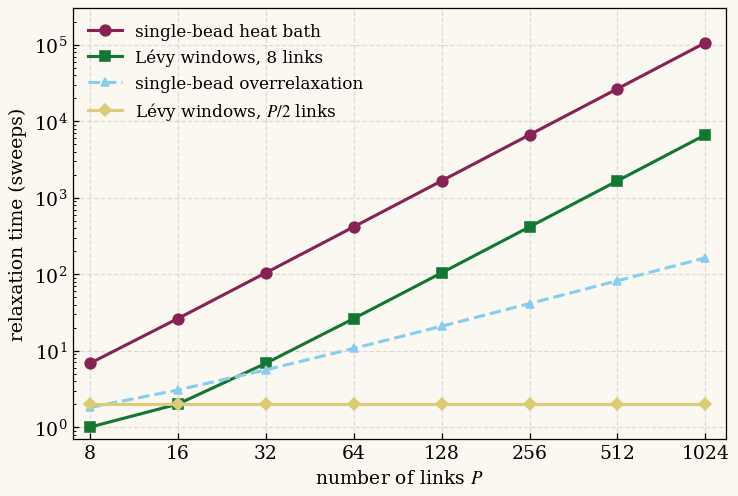

The next run should use a path of 1024 links, and the figure can choose its window length before any computer time is spent. The path describes a free quantum particle in imaginary time, with both ends fixed. A sweep redraws it piece by piece, and the relaxation time $t=1/(1-\mu)$ comes from the factor $\mu$ by which the slowest pattern shrinks per sweep.

**The rule.** Pick any green square from $P=32$ onwards and move left at constant height until you meet a dark red circle. You always cross two doublings of $P$. Windows of 8 links overlap by half, so their centres sit 4 links apart, and each centre is redrawn around the average of its two neighbours. The centres therefore relax like a single-bead chain with $P/4$ links. For windows of $j$ links, read the dark red line at $2P/j$.

**Choosing $j$.** For a free path alone, take the yellow line: $j=512$ needs only 2 sweeps. But a potential comes next, and then long redraws tend to be rejected more often. So look for the shortest window that still beats overrelaxation, which needs about 160 sweeps. Try $j=64$: the equivalent chain has $2\times1024/64=32$ links, and dark red gives about 100 sweeps there. Half-overlapping windows redraw nearly every bead twice per sweep, so the fair comparison is about 200 against 160, and overrelaxation wins. Now double the window to $j=128$. Find the equivalent chain, read its time and double it. This window passes, so test it beside $j=512$.

**The run.**

1. With $j=128$, start with a large bulge in the free path, average over many repeats, and obtain $\mu$ from the late decay of the bulge.
2. Repeat with $P=256$ and $j=32$. The ratio $P/j$ is unchanged, so the time in sweeps should be too, although the path is four times shorter.
3. Return to $P=1024$, add a potential, and time $j=128$ against $j=512$. The free-path rule cannot say whether fewer rejections make up for the shorter window, so this step has to be measured.